# The Lifshitz–Kosevich formula

## 1. Conventions and premises

Units are SI. The electron has charge $-e$ with $e>0$, its free mass is $m_e$, and $\mu_B=e\hbar/2m_e$. The uniform flux density inside the sample is $B>0$ and points along $z$. The grand potential per unit volume is $\Omega$. The magnetisation along the field is

$$M=-\left(\frac{\partial\Omega}{\partial B}\right)_{T,\mu}. \tag{1}$$

A tilde marks the part of a quantity that oscillates with $1/B$.

**P1. Statistics.** The electrons are independent fermions in one band $E(\mathbf k)$ that does not depend on $B$ or $T$. The chemical potential $\mu$ is held fixed.

**P2. Orbits.** A plane of fixed $k_z$ cuts a surface of constant energy in a closed curve of $k$-space area $A(E,k_z)$. The orbit is electron-like: $\partial A/\partial E>0$. Along $k_z$ the surface either closes, with $A\to0$, or repeats periodically.

**P3. Quantisation.** The orbital levels obey the Onsager rule with a constant $\gamma$, $0<\gamma<1$:

$$A(E_n,k_z)=\frac{2\pi eB}{\hbar}\,(n+\gamma),\qquad n=0,1,2,\dots \tag{2}$$

For each $k_z$ and each spin direction, a level holds $eB/2\pi\hbar$ states per unit area normal to the field.

**P4. Spin.** Each level splits into $E_n+s\,\varepsilon_Z$, with $s=\pm1$, $\varepsilon_Z=\tfrac12 g\mu_BB$ and constant $g$.

**P5. Scattering.** Scattering is modelled by convolving the oscillating part of the level count, in energy, with a normalised Lorentzian of constant half-width $\Lambda$. The Dingle temperature $T_D$ is defined by $\Lambda=\pi k_BT_D$.

**P6. Extrema.** On the Fermi surface, $A(\mu,k_z)$ has isolated stationary points $k_0$, at which $A''=\partial^2A/\partial k_z^2\neq0$. The curvature $A''$ is a pure number.

**P7. Weak field.** Each extremal orbit encloses many levels, and the leading order in $B$ is kept. This requires the inequalities (10), (14) and (22) below, and neighbouring extrema must lie many widths $w_p$ apart, with $w_p$ defined in (8).

Define the cyclotron mass, the cyclotron frequency and a reduced area:

$$m^*=\frac{\hbar^2}{2\pi}\frac{\partial A}{\partial E},\qquad \omega_c=\frac{eB}{m^*},\qquad x(E,k_z)=\frac{\hbar A}{2\pi eB}. \tag{3}$$

Rule (2) then reads $x=n+\gamma$. Differentiation gives $\partial x/\partial E=m^*/\hbar eB=1/\hbar\omega_c$, so $\hbar\omega_c$ is the local level spacing.

## 2. The grand potential from the level count

Let $N(E)$ be the number of states per unit volume below $E$, for one spin direction, without spin splitting or scattering. A length $L_z$ holds $L_z\,dk_z/2\pi$ values of $k_z$ in $dk_z$. Since $x$ rises with $E$, level $n$ lies below $E$ when $x(E,k_z)>n+\gamma$. With P3,

$$N(E)=\frac{eB}{2\pi\hbar}\int\frac{dk_z}{2\pi}\sum_{n=0}^{\infty}\Theta\big(x(E,k_z)-n-\gamma\big). \tag{4}$$

Here $\Theta$ is the unit step, with $\Theta(0)=\tfrac12$. The integral covers the length of a closed surface, or one period of a periodic one.

By P1 and P4,

$$\Omega=-k_BT\sum_s\int dE\,N'(E-s\varepsilon_Z)\,\ln\!\left[1+e^{(\mu-E)/k_BT}\right].$$

The energy derivative of $k_BT\ln[1+e^{(\mu-E)/k_BT}]$ is $-f$, where $f=1/(e^{(E-\mu)/k_BT}+1)$ is the Fermi function. One integration by parts therefore gives

$$\Omega=-\sum_s\int dE\,N(E-s\varepsilon_Z)\,f(E).$$

A second one gives

$$\Omega=\sum_s\int dE\left(-\frac{\partial f}{\partial E}\right)\Omega_0(E-s\varepsilon_Z),\qquad \Omega_0(E)=-\int_{-\infty}^{E}N(E')\,dE'. \tag{5}$$

The boundary terms vanish because $N=0$ below the lowest level and $f$ decays exponentially at high energy.

The function $\Omega_0(E)$ is the grand potential of one spin direction at $T=0$ and chemical potential $E$. Temperature and spin enter (5) as averages of $\Omega_0$ over energy. By P5, scattering is a third such average. It is thus enough to find $\tilde\Omega_0$ and average it three times.

## 3. Poisson summation over the levels

The Poisson summation formula, as an identity between distributions, is

$$\sum_{n=-\infty}^{\infty}\delta(x'-n-\gamma)=1+2\sum_{p=1}^{\infty}\cos 2\pi p(x'-\gamma).$$

Integrate over $x'$ from $0$ to $x$. Because $0<\gamma<1$, the terms with $n<0$ sit at negative $x'$ and drop out, while those with $n\ge0$ sit at positive $x'$:

$$\sum_{n=0}^{\infty}\Theta(x-n-\gamma)=x+\sum_{p=1}^{\infty}\frac{\sin2\pi p(x-\gamma)+\sin2\pi p\gamma}{\pi p}.$$

The Fourier series of the sawtooth is $\sum_p\sin(2\pi p\gamma)/\pi p=\tfrac12-\gamma$ for $0<\gamma<1$. Hence

$$\sum_{n=0}^{\infty}\Theta(x-n-\gamma)=x+\left(\tfrac12-\gamma\right)+\sum_{p=1}^{\infty}\frac{\sin2\pi p(x-\gamma)}{\pi p}. \tag{6}$$

Insert (6) in (4). The term $x$ gives $\int A\,dk_z/(2\pi)^3$, the count at zero field. The term $\tfrac12-\gamma$ gives a contribution linear in $B$. Neither oscillates. The series gives

$$\tilde N(E)=\frac{eB}{2\pi\hbar}\sum_{p=1}^{\infty}\frac{1}{\pi p}\,\frac{\operatorname{Im}I_p}{2\pi},\qquad I_p=\int dk_z\,e^{i\phi_p},\qquad \phi_p=\frac{p\hbar A(E,k_z)}{eB}-2\pi p\gamma. \tag{7}$$

## 4. Stationary phase in $k_z$

**Away from extrema.** On an interval where $\phi_p'=\partial\phi_p/\partial k_z$ does not vanish, integration by parts gives

$$\int e^{i\phi_p}\,dk_z=\left[\frac{e^{i\phi_p}}{i\phi_p'}\right]-\int e^{i\phi_p}\,\frac{\partial}{\partial k_z}\!\left(\frac{1}{i\phi_p'}\right)dk_z .$$

Since $\phi_p'\propto1/B$, this is of order $B$. For a periodic surface the terms from the two ends of the period cancel. For a closed surface the ends have $A=0$, so their phase does not depend on $B$ and they do not oscillate.

**Near an extremum.** Let $A_{\rm ext}(E)=A(E,k_0)$, and let $\sigma=\operatorname{sign}A''$. Thus $\sigma=+1$ at a minimum of the area and $\sigma=-1$ at a maximum. Expand to second order and scale the variable:

$$A\simeq A_{\rm ext}+\tfrac12A''(k_z-k_0)^2,\qquad k_z-k_0=w_pu,\qquad w_p=\left(\frac{eB}{p\hbar|A''|}\right)^{1/2}. \tag{8}$$

The phase becomes $\phi_p(k_0)+\sigma u^2/2$. Extend the range of $u$ to the whole real line; by the estimate above, this changes $I_p$ at order $B$. Rotate the contour by $u=e^{i\sigma\pi/4}v$. The integrand decays in the sectors swept, and $i\sigma u^2/2$ turns into $-v^2/2$:

$$\int_{-\infty}^{\infty}e^{i\sigma u^2/2}\,du=e^{i\sigma\pi/4}\int_{-\infty}^{\infty}e^{-v^2/2}\,dv=\sqrt{2\pi}\,e^{i\sigma\pi/4}.$$

One extremum therefore contributes

$$I_p=\left(\frac{2\pi eB}{p\hbar|A''|}\right)^{1/2}e^{i\psi_p(E)},\qquad \psi_p(E)=\frac{p\hbar A_{\rm ext}(E)}{eB}-2\pi p\gamma+\sigma\frac{\pi}{4}. \tag{9}$$

This is of order $B^{1/2}$ and dominates the terms of order $B$ in a weak field.

The expansion (8) requires the cubic and quartic terms of the phase to be small at $|u|\sim1$:

$$|A'''|\,w_p\ll|A''|,\qquad |A''''|\,w_p^2\ll|A''|. \tag{10}$$

Neighbouring extrema must also lie many widths $w_p$ apart. Their contributions then add, and we follow one of them.

Insert (9) in (7) and use $(2\pi eB/\hbar)^{1/2}=2\pi\,(eB/2\pi\hbar)^{1/2}$:

$$\tilde N(E)=\left(\frac{eB}{2\pi\hbar}\right)^{3/2}\frac{1}{\pi|A''|^{1/2}}\sum_{p=1}^{\infty}\frac{\sin\psi_p(E)}{p^{3/2}}. \tag{11}$$

## 5. Integration over energy

The position $k_0$ may move with $E$. This does not affect the slope of the extremal area, because $\partial A/\partial k_z=0$ there:

$$\frac{dA_{\rm ext}}{dE}=\frac{\partial A}{\partial E}+\frac{\partial A}{\partial k_z}\frac{dk_0}{dE}=\frac{2\pi m^*}{\hbar^2}.$$

From here on, $m^*$ and $\omega_c$ belong to the extremal orbit. It follows that $\psi_p'=d\psi_p/dE=2\pi p/\hbar\omega_c$.

Each term of (11) has the form $a_p(E)\sin\psi_p(E)$. Integrate by parts, as (5) requires:

$$-\int^E a_p\sin\psi_p\,dE'=\frac{a_p}{\psi_p'}\cos\psi_p-\int^E\left(\frac{a_p}{\psi_p'}\right)'\cos\psi_p\,dE'+\text{const}.$$

Let $E_0$ be the energy scale on which $m^*$ and $A''$ change: $1/E_0$ is the larger of $|d\ln m^*/dE|$ and $|d\ln|A''|/dE|$. A further integration by parts shows that the remaining integral is smaller than the first term by a factor of order $\hbar\omega_c/2\pi pE_0$. The constant does not depend on $E$ and so does not carry the phase $\psi_p(E)$. To leading order,

$$\tilde\Omega_0(E)=\left(\frac{eB}{2\pi\hbar}\right)^{3/2}\frac{\hbar\omega_c}{2\pi^2|A''|^{1/2}}\sum_{p=1}^{\infty}\frac{\cos\psi_p(E)}{p^{5/2}}. \tag{12}$$

The three averages are centred on $\mu$. Put $E=\mu+\xi$, take the amplitude at $\mu$, and linearise the phase:

$$\psi_p=\Phi_p+\frac{2\pi p\,\xi}{\hbar\omega_c},\qquad \Phi_p=2\pi p\left(\frac FB-\gamma\right)+\sigma\frac\pi4,\qquad F=\frac{\hbar A_{\rm ext}(\mu)}{2\pi e}. \tag{13}$$

The frequency $F$ is a flux density, and $F/B$ is the value of $x$ on the extremal orbit.

The next term of the phase is $\pi p\,(\xi^2/\hbar\omega_c)\,d\ln m^*/dE$. Let $\Delta$ be the largest of $\hbar\omega_c$, $k_BT$, $\Lambda$ and $|g|\mu_BB$. We require

$$\frac{p\,\Delta^2}{\hbar\omega_c\,E_0}\ll1. \tag{14}$$

Since $\Delta\ge\hbar\omega_c$, this implies $\hbar\omega_c\le\Delta\ll E_0$. It thus also covers the step to (12) and the use of a constant amplitude. The linear form (13) is used throughout each average.

## 6. The three reduction factors

Let $P(\xi)$ be an even, normalised weight. Expand the cosine of the sum; the sine term is odd in $\xi$ and integrates to zero:

$$\int d\xi\,P(\xi)\cos\!\left(\Phi_p+\frac{2\pi p\xi}{\hbar\omega_c}\right)=R\cos\Phi_p,\qquad R=\int d\xi\,P(\xi)\,e^{2\pi ip\xi/\hbar\omega_c}. \tag{15}$$

An average thus multiplies each harmonic by a real number and leaves its form unchanged. Successive averages multiply their factors.

**Temperature.** The weight is $-\partial f/\partial E=1/[4k_BT\cosh^2(\xi/2k_BT)]$, which is even and normalised. Put $t=\xi/k_BT$ and $\lambda=2\pi pk_BT/\hbar\omega_c$. Take $f$ itself as the variable of integration, with $e^t=(1-f)/f$:

$$R_T=\int_0^1\left(\frac{1-f}{f}\right)^{i\lambda}df=\Gamma(1+i\lambda)\,\Gamma(1-i\lambda)=\frac{\pi\lambda}{\sinh\pi\lambda}.$$

The second equality is Euler's beta integral, with $\Gamma(2)=1$. The third follows from $\Gamma(1+i\lambda)=i\lambda\,\Gamma(i\lambda)$ and the reflection formula. Hence

$$R_T=\frac{X_p}{\sinh X_p},\qquad X_p=\frac{2\pi^2p\,k_BT}{\hbar\omega_c}. \tag{16}$$

**Scattering.** The weight is $(\Lambda/\pi)/(\xi^2+\Lambda^2)$. Close the contour of (15) in the upper half-plane, where the exponential decays. The pole at $\xi=i\Lambda$ gives $\exp(-2\pi p\Lambda/\hbar\omega_c)$. With $\Lambda=\pi k_BT_D$,

$$R_D=e^{-Y_p},\qquad Y_p=\frac{2\pi^2p\,k_BT_D}{\hbar\omega_c}. \tag{17}$$

**Spin.** The sum over $s$ in (5) is twice the average with the weight $\tfrac12[\delta(\xi-\varepsilon_Z)+\delta(\xi+\varepsilon_Z)]$. It gives a factor $2\cos(2\pi p\,\varepsilon_Z/\hbar\omega_c)$. Since $\varepsilon_Z/\hbar\omega_c=gm^*/4m_e$, this factor is $2R_S$, with

$$R_S=\cos\frac{\pi p\,g\,m^*}{2m_e}. \tag{18}$$

The factor $R_S$ does not depend on $B$.

Apply the three factors, and the 2 from the spin sum, to (12):

$$\tilde\Omega=\sum_{p=1}^{\infty}C_p\cos\Phi_p,\qquad C_p=\left(\frac{eB}{2\pi\hbar}\right)^{3/2}\frac{\hbar\omega_c}{\pi^2|A''|^{1/2}}\,\frac{R_TR_DR_S}{p^{5/2}}. \tag{19}$$

## 7. The magnetisation

At fixed $\mu$ the quantities $F$, $m^*$ and $A''$ do not depend on $B$, and $\partial\Phi_p/\partial B=-2\pi pF/B^2$. Equation (1) gives

$$\tilde M=-\sum_{p=1}^{\infty}\frac{2\pi pF}{B^2}\,C_p\left(\sin\Phi_p+\eta_p\cos\Phi_p\right),\qquad \eta_p=\frac{B}{2\pi pF}\,\frac{d\ln|C_p|}{d\ln B}. \tag{20}$$

The field dependence of $C_p$ is $B^{5/2}R_TR_D$, and both $X_p$ and $Y_p$ vary as $1/B$. The three logarithmic derivatives are $\tfrac52$, $X_p\coth X_p-1$ and $Y_p$. Their sum gives

$$\eta_p=\frac{B}{2\pi pF}\left(\frac32+X_p\coth X_p+Y_p\right). \tag{21}$$

The last requirement of P7 is

$$\frac BF\ll1,\qquad \eta_p\ll1. \tag{22}$$

Drop the term in $\eta_p$, and insert $C_p$ from (19) with $\hbar\omega_c=e\hbar B/m^*$. The powers of $B$ combine to $B^{3/2}\cdot B\cdot B^{-2}=B^{1/2}$, those of $p$ to $p^{-3/2}$, and the numerical factors to $2\pi/\pi^2=2/\pi$. The result is the **Lifshitz–Kosevich formula**:

$$\boxed{\;\tilde M=-\left(\frac{e}{2\pi\hbar}\right)^{3/2}\frac{2F\,e\hbar\,B^{1/2}}{\pi m^*|A''|^{1/2}}\sum_{p=1}^{\infty}\frac{R_TR_DR_S}{p^{3/2}}\,\sin\!\left[2\pi p\left(\frac FB-\gamma\right)\mp\frac\pi4\right]\;} \tag{23}$$

The phase is $-\pi/4$ for a maximum of the area and $+\pi/4$ for a minimum. Both spin directions are included. Each extremal orbit in the range of $k_z$ contributes one such series. The formula holds under P1–P7, for the harmonics $p$ that satisfy (10), (14) and (22) and for which neighbouring extrema lie many widths $w_p$ apart.

For evaluation, write it as

$$\tilde M=-\sum_{p=1}^{\infty}M_p\sin\Phi_p,\qquad M_p=M_0\,\frac{R_TR_DR_S}{p^{3/2}},\qquad M_0=\frac{2}{\pi|A''|^{1/2}}\left(\frac{eB}{2\pi\hbar}\right)^{3/2}\frac{e\hbar}{m^*}\,\frac FB. \tag{24}$$

Here $(eB/2\pi\hbar)^{3/2}$ is an inverse volume and $e\hbar/m^*$ is a magnetic moment, so $M_0$ is in A/m.

Four consequences follow.

- **Area.** The phase repeats when $1/B$ advances by $1/F$, which fixes $A_{\rm ext}=2\pi eF/\hbar$. For $F\gg B$, one period spans a field interval $B^2/F$.
- **Mass.** Temperature enters through $R_T$. Since $\sinh2X=2\sinh X\cosh X$, doubling it gives $M_1(2T)/M_1(T)=1/\cosh X_1$. This ratio fixes $X_1$ and hence $m^*$.
- **Level width.** The quantity $\ln|M_1/(B^{1/2}R_T)|$ is linear in $1/B$, with slope $-2\pi^2k_BT_D\,m^*/e\hbar$. With $m^*$ known, this fixes $T_D$.
- **Spin zeros.** The fundamental vanishes when $gm^*/m_e$ is an odd integer. The two spin directions then oscillate in antiphase.

## 8. Illustration: neck and belly of a model metal

**Model.** Take a model face-centred cubic metal with $B$ along [111]. All its parameters are assumed, and the results are those of the model. The assumed lattice constant is $a$ = 0.36 nm. The (111) planes are then $d=a/\sqrt3$ = 0.208 nm apart, and the period in $k_z$ is $2\pi/d$. The band is

$$E(\mathbf k)=\mu+\frac{\hbar^2(k_x^2+k_y^2)}{2m(k_z)}-\frac{e\hbar\,\mathcal F(k_z)}{m(k_z)},$$

$$\mathcal F(k_z)=F_0+F_1\cos k_zd,\qquad m(k_z)=m_0+m_1\cos k_zd .$$

Each slice of fixed $k_z$ is a parabolic two-dimensional band. Its Landau levels lie $(n+\tfrac12)\,e\hbar B/m(k_z)$ above its bottom, so (2) holds with $\gamma=\tfrac12$. The orbits are circles of area

$$A(E,k_z)=\frac{2\pi e}{\hbar}\,\mathcal F(k_z)+\frac{2\pi m(k_z)}{\hbar^2}\,(E-\mu),$$

and (3) gives $m^*=m(k_z)$.

For $F_0>F_1>0$ the Fermi surface is a corrugated tube with two extremal orbits per period:

- the **belly**, a maximum at $k_z=0$, with $F_b=F_0+F_1$ and $m_b=m_0+m_1$;
- the **neck**, a minimum at $k_z=\pi/d$, with $F_n=F_0-F_1$ and $m_n=m_0-m_1$.

Assume $F_b$ = 60000 T, $F_n$ = 2000 T, $m_b/m_e$ = 1.3 and $m_n/m_e$ = 0.4. For both orbits assume $g$ = 2 and $T_D$ = 1 K. The conditions are $B$ = 10 T and $T$ = 2 K.

The two curvatures have the same magnitude, $|A''|=2\pi eF_1d^2/\hbar$ = 12.0. The extremal masses do not depend on energy, while $|A''|$ changes on the scale $E_0=e\hbar F_1/m_1$ = 7.46 eV.

**Check of the stationary phase.** At $E=\mu$ the integral in (7) is a Bessel function:

$$I_p=\frac{2\pi}{d}\,J_0(z)\,e^{2\pi ip(F_0/B-\gamma)},\qquad z=\frac{2\pi pF_1}{B}.$$

For large $z$, $J_0(z)\simeq(2/\pi z)^{1/2}\cos(z-\pi/4)$. Split the cosine into two exponentials. One has frequency $F_0+F_1$ and phase $-\pi/4$; the other has frequency $F_0-F_1$ and phase $+\pi/4$. Each has modulus $(B/pF_1d^2)^{1/2}$. These are the belly and neck terms of (9). For $p=1$ we have $z$ = 1.82 × 10⁴, and $J_0$ differs from its asymptotic form by a relative amount of 6.9 × 10⁻⁶.

**Check of the inequalities, for $p=1$.** At both extrema $A'''=0$ and $|A''''/A''|=d^2$. Condition (10) and the separation of the extrema thus both require $w_1d\ll1$; here $(w_1d)^2$ = 5.5 × 10⁻⁵. The other small parameters are:

| | belly | neck |
|---|---|---|
| $\Delta^2/\hbar\omega_cE_0$ | 2.0 × 10⁻⁴ | 3.9 × 10⁻⁴ |
| $B/F$ | 1.7 × 10⁻⁴ | 0.0050 |
| $\eta_1$ | 1.9 × 10⁻⁴ | 0.0028 |

Each is below 1/100.

**Amplitudes.** Equations (16)–(18) and (24) give the following values. The reduction factors listed are those for $p=1$.

| | belly | neck |
|---|---|---|
| phase $\sigma\pi/4$ | $-\pi/4$ | $+\pi/4$ |
| orbit radius $(2eF/\hbar)^{1/2}$ (1/nm) | 13.5 | 2.47 |
| period $B^2/F$ (mT) | 1.67 | 50 |
| $\hbar\omega_c$ (meV) | 0.891 | 2.89 |
| $X_1$ | 3.82 | 1.18 |
| $Y_1$ | 1.91 | 0.588 |
| $R_T$ | 0.168 | 0.802 |
| $R_D$ | 0.148 | 0.556 |
| $R_S$ | −0.588 | 0.309 |
| $M_0$ (A/m) | 1870 | 203 |
| $M_1$ (A/m) | −27.3 | 28.0 |
| $M_2$ (A/m) | −0.0330 | −8.10 |

The belly completes $F_b/F_n$ = 30 oscillations during one of the neck. Its undamped amplitude $M_0$ is larger by the factor $F_bm_n/F_nm_b$ = 9.23. Its larger mass makes its levels closer, so its product $R_TR_D$ is smaller, by a factor of 18.0. Its negative $R_S$ reverses the sign of its fundamental.

Belly and neck are compared in the figure through their fundamental amplitudes $|M_1|$ and their undamped amplitudes $M_0$, plotted against $B$ at $T$ = 2 K and $T_D$ = 1 K. Both $M_0$ grow as $B^{1/2}$ and keep a fixed ratio, but the belly's fundamental falls much faster as the field is lowered, because its $X_1$ and $Y_1$ are larger. The neck therefore dominates in low fields and the belly in high fields, and the two fundamentals cross near $B$ = 10 T.

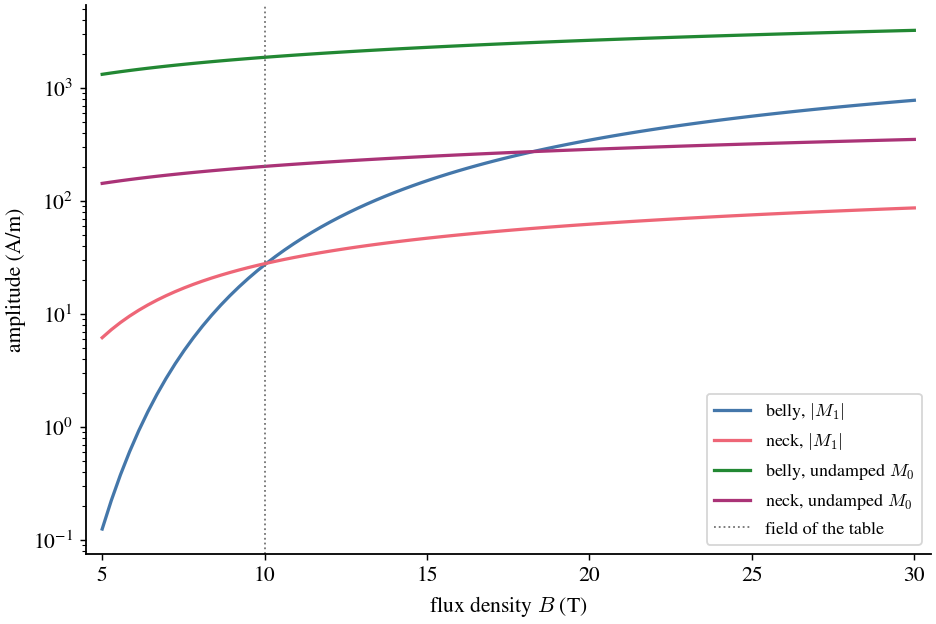

The damping grows with $pm^*$, so the belly signal is the more nearly sinusoidal: $|M_2/M_1|$ is 0.0012 for the belly and 0.29 for the neck.

Summing (23) over $p\le10$ at $B$ = 10 T gives 19.3 A/m from the belly and 24.7 A/m from the neck. The oscillating magnetisation of the model at this field is $\tilde M$ = 44.0 A/m.